## Thermal displacement noise of an aluminium drum

### Problem

The fundamental mode of an aluminium drum resonator on a chip is modelled as a single oscillator. Its coordinate $x$ is the displacement of the drum centre, and its effective mass $m$ is defined by the kinetic energy $\tfrac12 m\dot x^2$. The damping is viscous, and the drum is in equilibrium at temperature $T$.

| Quantity | Value | Status |
|---|---|---|
| temperature $T$ | 4 K | given |
| effective mass $m$ | 1.5 × 10⁻¹⁴ kg | assumed |
| undamped frequency $f_0$ | 10 MHz | assumed |
| quality factor $Q$, first case | 10⁵ | assumed |
| quality factor $Q$, second case | 10⁴ | assumed |
| readout noise density $S_n$, white | 2.5 × 10⁻²⁹ m²/Hz | assumed |

The results therefore belong to this model drum. Spectral densities are one-sided in the frequency $f$, so that the variance is $\langle x^2\rangle=\int_0^\infty S_x(f)\,df$. The angular frequencies are $\omega=2\pi f$ and $\omega_0=2\pi f_0$.

(a) Derive $S_x(f)$ and find its value at $f_0$ for the first case.

(b) Find the area under the spectrum and the root-mean-square displacement.

(c) Find the quality factor $Q_c$ at which the thermal density at $f_0$ equals $S_n$. For both cases, find the width of the band in which the thermal density exceeds $S_n$.

### Solution

**(a) The spectrum.** With the spring constant $k=m\omega_0^2$ and the damping coefficient $c=m\omega_0/Q$, the equation of motion is

$$m\ddot x+\frac{m\omega_0}{Q}\,\dot x+m\omega_0^2x=F(t),$$

where $F$ is the thermal force. For the time dependence $e^{i\omega t}$, the response to a force is

$$\chi(\omega)=\frac{1}{m\left(\omega_0^2-\omega^2+i\omega_0\omega/Q\right)}.$$

The fluctuations are treated classically, with the premise $hf_0\ll k_BT$. Here $hf_0/(k_BT)$ = 1.20 × 10⁻⁴. The classical fluctuation–dissipation theorem then gives a viscous damper the one-sided force density

$$S_F=4k_BT\,c=\frac{4k_BTm\omega_0}{Q}.$$

Multiplication by $|\chi|^2$ yields

$$S_x(f)=\frac{4k_BT\,\omega_0}{mQ}\;\frac{1}{(\omega_0^2-\omega^2)^2+(\omega_0\omega/Q)^2}.$$

At $\omega=\omega_0$ the first term of the denominator vanishes, which leaves

$$S_x(f_0)=\frac{4k_BTQ}{m\omega_0^3}.$$

The unit is J/(kg s⁻³) = m² s = m²/Hz. The inputs are

- $k_BT$ = 5.52 × 10⁻²³ J,
- $\omega_0$ = 6.28 × 10⁷ s⁻¹.

For the first case they give $S_x(f_0)$ = 5.94 × 10⁻²⁷ m²/Hz. The square root is an amplitude density of 77.1 fm/√Hz.

The maximum of the spectrum lies slightly below $f_0$. In terms of $u=(\omega/\omega_0)^2$, the denominator is $\omega_0^4\left[(1-u)^2+u/Q^2\right]$. Its derivative with respect to $u$ vanishes at $u=1-1/(2Q^2)$, which is positive for $Q>1/\sqrt2$. The maximum is therefore

$$S_{\max}=\frac{S_x(f_0)}{1-1/(4Q^2)}.$$

In the first case it lies 2.50 × 10⁻⁴ Hz below $f_0$.

**(b) The area.** With $s=\omega/\omega_0$ and $df=f_0\,ds$, the variance becomes

$$\langle x^2\rangle=\frac{4k_BT f_0}{m\omega_0^3Q}\,J,\qquad J=\int_0^\infty\frac{ds}{(1-s^2)^2+s^2/Q^2}.$$

The substitution $s\to1/s$ turns $J$ into the same integral with an extra factor $s^2$ in the numerator. The mean of the two forms is

$$J=\frac12\int_0^\infty\frac{(1+s^2)\,ds}{(1-s^2)^2+s^2/Q^2}
=\frac12\int_0^\infty\frac{(1+1/s^2)\,ds}{(s-1/s)^2+1/Q^2}.$$

Now let $y=s-1/s$, so that $dy=(1+1/s^2)\,ds$. As $s$ runs from $0$ to $\infty$, $y$ runs from $-\infty$ to $\infty$, and

$$J=\frac12\int_{-\infty}^{\infty}\frac{dy}{y^2+1/Q^2}=\frac{\pi Q}{2}.$$

Since $f_0=\omega_0/(2\pi)$, the quality factor cancels:

$$\int_0^\infty S_x(f)\,df=\frac{k_BT}{m\omega_0^2}=\frac{k_BT}{k}.$$

This holds for every $Q>0$ and agrees with the equipartition theorem, $\tfrac12k\langle x^2\rangle=\tfrac12k_BT$.

The spring constant is $k$ = 59.2 N/m. The area has the unit J/(N/m) = m² and the value 9.33 × 10⁻²⁵ m². Its square root is $x_{\mathrm{rms}}$ = 0.966 pm.

The ratio of the area to the density at $f_0$ defines an equivalent bandwidth,

$$B=\frac{k_BT/k}{S_x(f_0)}=\frac{\omega_0}{4Q}=\frac{\pi f_0}{2Q}.$$

For the first case $B$ = 157 Hz. A tenfold reduction of $Q$ divides the density at $f_0$ by ten and multiplies $B$ by ten, which leaves the area unchanged.

**(c) Comparison with the readout noise.** Setting $S_x(f_0)=S_n$ gives

$$Q_c=\frac{S_n\,m\omega_0^3}{4k_BT}.$$

The units cancel, since (m² s)(kg)(s⁻³)/J = 1. The value is $Q_c$ = 421. For $Q>Q_c$ the thermal density at $f_0$ exceeds the readout density.

The band edges follow from $S_x(f)=S_n$. Because $S_x(f_0)/S_n=Q/Q_c$, this condition reads

$$(1-u)^2+\frac{u}{Q^2}=\frac{1}{QQ_c}.$$

It is a quadratic equation in $u$, with the roots

$$u_\pm=1-\frac{1}{2Q^2}\pm\frac1Q\sqrt{\frac{Q}{Q_c}-1+\frac{1}{4Q^2}}.$$

Both roots are real and positive when $Q>Q_c$ and $QQ_c>1$, and both conditions hold in the two cases. The thermal density exceeds $S_n$ between the edges $f_\pm=f_0\sqrt{u_\pm}$, so the width is

$$\Delta f=f_0\left(\sqrt{u_+}-\sqrt{u_-}\right).$$

The readout amplitude density $\sqrt{S_n}$ is 5 fm/√Hz. The two cases compare as follows.

| $Q$ | $\sqrt{S_x(f_0)}$ (fm/√Hz) | $x_{\mathrm{rms}}$ (pm) | $B$ (Hz) | $\Delta f$ (Hz) |
|---|---|---|---|---|
| 10⁵ | 77.1 | 0.966 | 157 | 1540 |
| 10⁴ | 24.4 | 0.966 | 1570 | 4770 |

The second case has the lower density at $f_0$ but the wider band above the readout noise. The wings of the spectrum explain this. Where $|\omega_0^2-\omega^2|\gg\omega_0\omega/Q$, the spectrum reduces to

$$S_x(f)\approx\frac{4k_BT\omega_0}{mQ(\omega_0^2-\omega^2)^2}.$$

At a fixed frequency in the wings the density is thus proportional to $1/Q$, whereas at $f_0$ it is proportional to $Q$. Stronger damping moves thermal displacement noise from the resonance into the wings, while the total variance remains $k_BT/k$.

The two thermal spectra cross about 158 Hz above $f_0$: closer to resonance the drum with $Q$ = 10⁵ is noisier, and farther out the one with $Q$ = 10⁴. The figure shows $S_x(f)$ on the upper side of the resonance against the detuning $f-f_0$, for $T$ = 4 K, $m$ = 1.5 × 10⁻¹⁴ kg and $f_0$ = 10 MHz. The horizontal line is the readout density $S_n$, which the more strongly damped drum meets at the larger detuning.

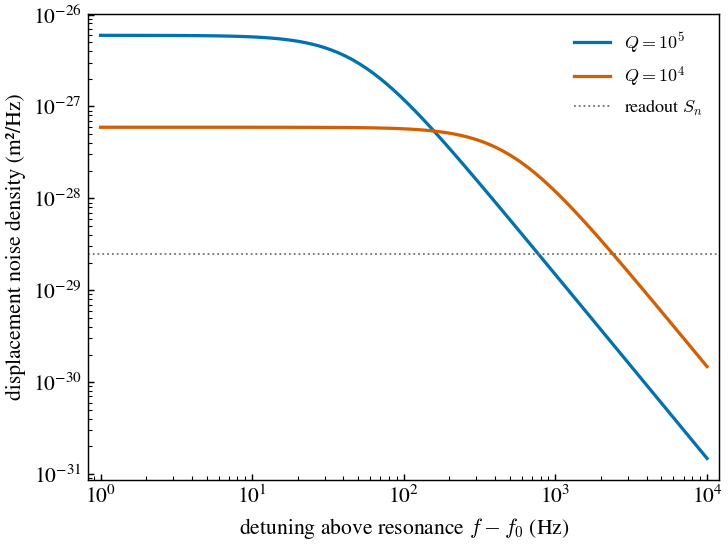

